RESONANCE-FREE VPT2 ZERO-POINT ENERGY OF AN ASYMMETRIC TOP

RESULT

For a nonlinear asymmetric-top molecule without rotation, second-order vibrational perturbation theory (VPT2) gives the zero-point energy

E₀ = ½ Σ_r ω_r + (1/32) Σ_rs φ_rrss − Σ_rst [ φ_rrt φ_sst/(32 ω_t) + φ_rst²/(48 Ω_rst) ] + ¼ Σ_α B_α { Σ_(r<s) (ζ^α_rs)² (ω_r − ω_s)²/(ω_r ω_s) − 1 },   (1)

with Ω_rst = ω_r + ω_s + ω_t. Sums run independently over all normal modes unless a restriction is written, and α runs over the principal axes x, y, z. No denominator contains a difference of frequencies.

In the level formula

E(v) = G₀ + Σ_r ω_r (v_r + ½) + Σ_(r≤s) x_rs (v_r + ½)(v_s + ½),   (2)

the constants x_rs and G₀ can have poles at ω_s = 2ω_r and ω_t = ω_r + ω_s. These poles cancel in E₀ = ½ Σ_r ω_r + G₀ + ¼ Σ_(r≤s) x_rs.

CONVENTIONS

The Hamiltonian, the potential in it and the energy levels are divided by hc and are wavenumbers, while D_e and D₀ are energies. The q_r are dimensionless normal coordinates, p_r = −i∂_r with ∂_r = ∂/∂q_r, and φ_rst and φ_rstu are the third and fourth derivatives of the potential at its minimum. B_α = h/(8π²cI_α) contains the equilibrium moment of inertia I_α. The vibrational angular momentum in units of ħ is

π_α = Σ_rs ζ^α_rs √(ω_s/ω_r) q_r p_s,   ζ^α_rs = −ζ^α_sr.

Let λ count orders: φ_rst is of order λ, and φ_rstu and B_α are of order λ². Watson's Hamiltonian for zero total angular momentum is then, through λ²,

H = ½ Σ_r ω_r (p_r² + q_r²) + V₃ + V₄ + Σ_α B_α π_α² − ¼ Σ_α B_α,   (3)

V₃ = (1/6) Σ_rst φ_rst q_r q_s q_t,   V₄ = (1/24) Σ_rstu φ_rstu q_r q_s q_t q_u.

The change of the inverse inertia tensor with q multiplies B_α by further powers of λ and is therefore left out.

APPLICATION TO AN ATOMISATION ENERGY

The atomisation energy from the ground state is D₀ = D_e − hcE₀, where D_e is the energy of the separated atoms above the potential minimum. Take a model process gas XY₂, a bent molecule with the stoichiometry of H₂O. All its parameters are assumed:

ω₁, ω₂, ω₃ = 3000, 1500, 3100 cm⁻¹
φ₁₁₁, φ₁₁₂, φ₁₂₂ = −1500, 100, 200 cm⁻¹
φ₂₂₂, φ₁₃₃, φ₂₃₃ = −200, −1500, 200 cm⁻¹
φ₁₁₁₁, φ₂₂₂₂, φ₃₃₃₃ = 600, 100, 600 cm⁻¹
φ₁₁₂₂, φ₁₁₃₃, φ₂₂₃₃ = −200, 600, −200 cm⁻¹
B_x, B_y = 20, 10 cm⁻¹
ζ^z₁₃, ζ^z₂₃ = 0.6, 0.8
D_e = 10 eV

The molecule lies in the xy plane, so I_z = I_x + I_y and B_z = B_x B_y/(B_x + B_y) = 6.67 cm⁻¹. The reflection that exchanges the Y atoms preserves q₁ and q₂ and reverses q₃. Cubic constants with an odd number of indices 3 therefore vanish. In-plane motion gives angular momentum along z alone, and this component changes sign under the reflection, so ζ^z₁₂ = 0.

The contributions to E₀ are:

harmonic: 3800.0 cm⁻¹
quartic: 53.1 cm⁻¹
cubic, both terms together: -103.4 cm⁻¹
terms with B_α: -8.6 cm⁻¹

Their sum is E₀ = 3741.2 cm⁻¹, and D₀ = 9.536 eV. The corrections lower E₀ and so raise D₀ by 7.29 meV above its harmonic value. In this model 2ω₂ = ω₁ and φ₁₂₂ ≠ 0, so x₂₂ and x₁₂ each contain a term with a zero denominator, while E₀ is finite.

FIRST DERIVATION: LADDER OPERATORS AND A SUM OVER STATES

Write q_r = (a_r + a_r†)/√2 and p_r = i(a_r† − a_r)/√2, and let |0⟩ be the harmonic ground state. V₃ is odd in the coordinates, so ⟨V₃⟩ = 0. Rayleigh–Schrödinger theory through λ² gives

E₀ = ½ Σ_r ω_r + ⟨V₄⟩ + Σ_α B_α ⟨π_α²⟩ − ¼ Σ_α B_α − Σ_(m≠0) |⟨m|V₃|0⟩|²/(E_m − E_0h),   (4)

where E_m and E_0h are harmonic energies of the excited state m and of the ground state.

Quartic term. Since ⟨q_r q_s⟩ = ½δ_rs, Wick's theorem gives

⟨q_r q_s q_t q_u⟩ = ¼(δ_rs δ_tu + δ_rt δ_su + δ_ru δ_st).

The three pairings contribute equally, so ⟨V₄⟩ = (1/24)(3/4) Σ_rs φ_rrss = (1/32) Σ_rs φ_rrss.

Cubic terms. Normal ordering gives

q_r q_s q_t|0⟩ = 2^(−3/2) a_r† a_s† a_t†|0⟩ + ½(δ_rs q_t + δ_rt q_s + δ_st q_r)|0⟩.

With Φ_t = Σ_r φ_rrt it follows that

V₃|0⟩ = [1/(6·2^(3/2))] Σ_rst φ_rst a_r† a_s† a_t†|0⟩ + [1/(4√2)] Σ_t Φ_t a_t†|0⟩.

The second part contains states with one quantum, of excitation energy ω_t. It contributes −Σ_t Φ_t²/(32ω_t) = −Σ_rst φ_rrt φ_sst/(32ω_t).

The first part contains states with three quanta, of excitation energy Ω_rst. The overlap of two such products has six pairings, each giving the same sum because φ_rst is symmetric. The contribution is

−(1/36)(1/8)·6 Σ_rst φ_rst²/Ω_rst = −(1/48) Σ_rst φ_rst²/Ω_rst.

States with one and with three quanta are orthogonal, so there is no cross term.

Rotational terms. For r ≠ s, q_r p_s|0⟩ = (i/2) a_r† a_s†|0⟩. Joining the terms rs and sr with the antisymmetry of ζ gives

π_α|0⟩ = (i/2) Σ_(r<s) ζ^α_rs [√(ω_s/ω_r) − √(ω_r/ω_s)] a_r† a_s†|0⟩.

The bracket equals (ω_s − ω_r)/√(ω_r ω_s). Because π_α is Hermitian, ⟨π_α²⟩ is the squared norm of this vector:

⟨π_α²⟩ = ¼ Σ_(r<s) (ζ^α_rs)² (ω_r − ω_s)²/(ω_r ω_s).

Inserting all parts in (4) gives (1).

SECOND DERIVATION: THE LOGARITHM OF THE WAVE FUNCTION

Write the ground state as ψ = e^(−S) with S = S₀ + S₁ + S₂ + …, where S_k is of order λ^k. Also write π_α = −iD_α, with D_α = Σ_rs ζ^α_rs √(ω_s/ω_r) q_r ∂_s. Dividing Hψ = Eψ by ψ gives

½ Σ_r ω_r [∂_r²S − (∂_rS)² + q_r²] + V₃ + V₄ + Σ_α B_α [D_α²S − (D_αS)²] − ¼ Σ_α B_α = E.   (5)

Order 0. S₀ = ½ Σ_r q_r² solves (5) with E = ½ Σ_r ω_r.

Order 1. Define L = Σ_r ω_r (½∂_r² − q_r∂_r). The equation is LS₁ + V₃ = 0, with zero energy because V₃ is odd. Insert S₁ = Σ_rst c_rst q_r q_s q_t + Σ_t d_t q_t with symmetric c_rst. The cubic and linear powers give

c_rst = φ_rst/(6Ω_rst),   d_t = (3/ω_t) Σ_r ω_r c_rrt.

Order 2. The equation is

LS₂ − ½ Σ_r ω_r (∂_rS₁)² + V₄ + Σ_α B_α [D_α²S₀ − (D_αS₀)²] − ¼ Σ_α B_α = E₂.   (6)

L turns a monomial of positive degree into a negative multiple of itself plus terms of lower degree. A polynomial S₂ can therefore remove everything in (6) except a constant. To find this constant, average over the normalised weight proportional to exp(−Σ_r q_r²), written ⟨ ⟩. For polynomial S₂,

exp(−Σ_s q_s²) LS₂ = ½ Σ_r ω_r ∂_r[exp(−Σ_s q_s²) ∂_rS₂],

so ⟨LS₂⟩ = 0. The remaining averages give E₂.

Quartic term. The Gaussian moments ⟨q_r²⟩ = ½, ⟨q_r⁴⟩ = 3/4 and, for r ≠ s, ⟨q_r² q_s²⟩ = ¼ give ⟨V₄⟩ = (1/32) Σ_rs φ_rrss.

Cubic terms. From ∂_uS₁ = 3 Σ_st c_ust q_s q_t + d_u,

⟨(∂_uS₁)²⟩ = [d_u + (3/2) Σ_s c_uss]² + (9/2) Σ_st c_ust².

The square bracket is

Σ_s 3c_uss (ω_s/ω_u + ½) = Σ_s 3c_uss (2ω_s + ω_u)/(2ω_u) = Φ_u/(4ω_u), with Φ_u = Σ_s φ_uss.

Multiplication of its square by −½ω_u and summation give −Σ_u Φ_u²/(32ω_u). In the other part, the symmetry of c_ust permits replacing ω_u by Ω_ust/3:

−(9/4) Σ_ust ω_u c_ust² = −(3/4) Σ_ust Ω_ust c_ust² = −(1/48) Σ_ust φ_ust²/Ω_ust.

Rotational terms. Here D_αS₀ = Σ_(r<s) ζ^α_rs [(ω_s − ω_r)/√(ω_r ω_s)] q_r q_s. Since ζ^α_rr = 0, integration by parts gives ⟨D_αf⟩ = 2⟨f D_αS₀⟩ for any polynomial f. The choice f = D_αS₀ yields

⟨D_α²S₀ − (D_αS₀)²⟩ = ⟨(D_αS₀)²⟩ = ¼ Σ_(r<s) (ζ^α_rs)² (ω_r − ω_s)²/(ω_r ω_s).

Adding the order-0 energy and −¼ Σ_α B_α gives (1) again.

CANCELLATION OF THE POLES

For an excited level, difference denominators arise from two kinds of cubic coupling. Put N_r = v_r + ½ and let r, s, t be distinct. The changes (v_r ± 2, v_s ∓ 1) together contribute

φ_rrs² [N_r² − 4N_r N_s + ¾]/[32(2ω_r − ω_s)].

The first term belongs to x_rr, the second to x_rs and the third to G₀. In ¼(x_rr + x_rs) the numerical factor is ¼(1 − 4) = −¾, which cancels the ¾ in G₀.

The changes (v_r ± 1, v_s ± 1, v_t ∓ 1) together contribute

φ_rst² [N_r N_s − N_t(N_r + N_s) + ¼]/[8(ω_r + ω_s − ω_t)].

Here the factor from the x constants is ¼(1 − 1 − 1) = −¼, which cancels the ¼ in G₀. The remaining cubic changes have denominators ω_t or Ω_rst, and the quartic and rotational terms enter in first order without energy denominators. Hence no pole remains in E₀.

The pole terms in G₀ and in ¼(x₂₂ + x₁₂) are compared with the total correction E₀ − ½ Σ_r ω_r for the model gas XY₂, as ω₂ approaches the resonance at ω₁/2 = 1500 cm⁻¹ from above with all other parameters held at their values above. The pole terms grow with opposite signs and cancel at every ω₂, while the total correction stays close to −59 cm⁻¹.

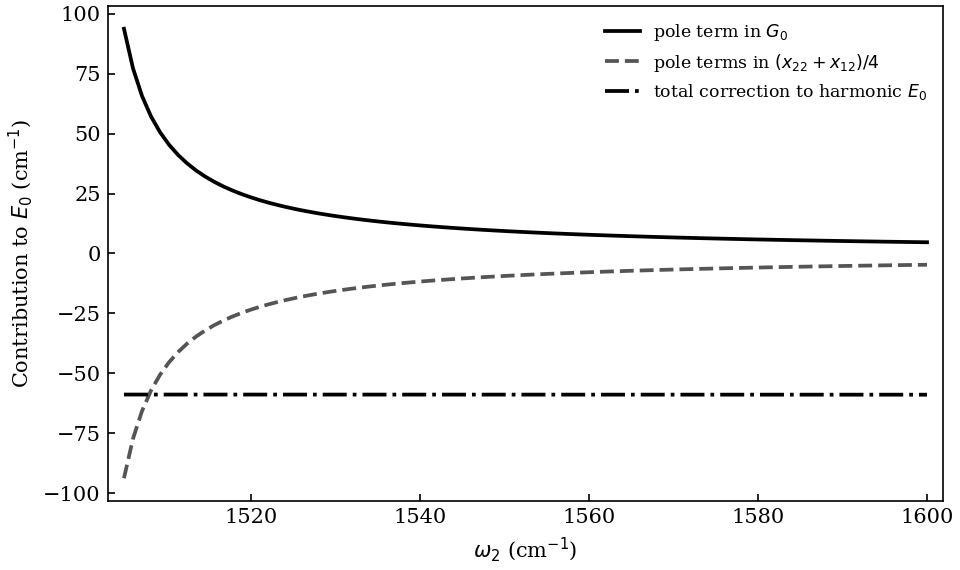

WHAT EACH ROUTE ASSUMES

Both routes assume Hamiltonian (3), zero total angular momentum, a single nonlinear equilibrium structure with all ω_r > 0, and truncation after λ².

The first route also assumes that the harmonic product states form a complete set and that E₀ has a Rayleigh–Schrödinger expansion from the nondegenerate harmonic ground state. It needs excitation energies from that state, which are sums of positive ω_r, and puts no condition on frequency differences.

The second route assumes that the ground state can be written as e^(−S), with S expanded in λ and polynomial S₁ and S₂. The Gaussian weight then removes the boundary terms. This route uses no excited states, and the expansion of S is formal: convergence in λ and normalisability of the truncated e^(−S) are not required.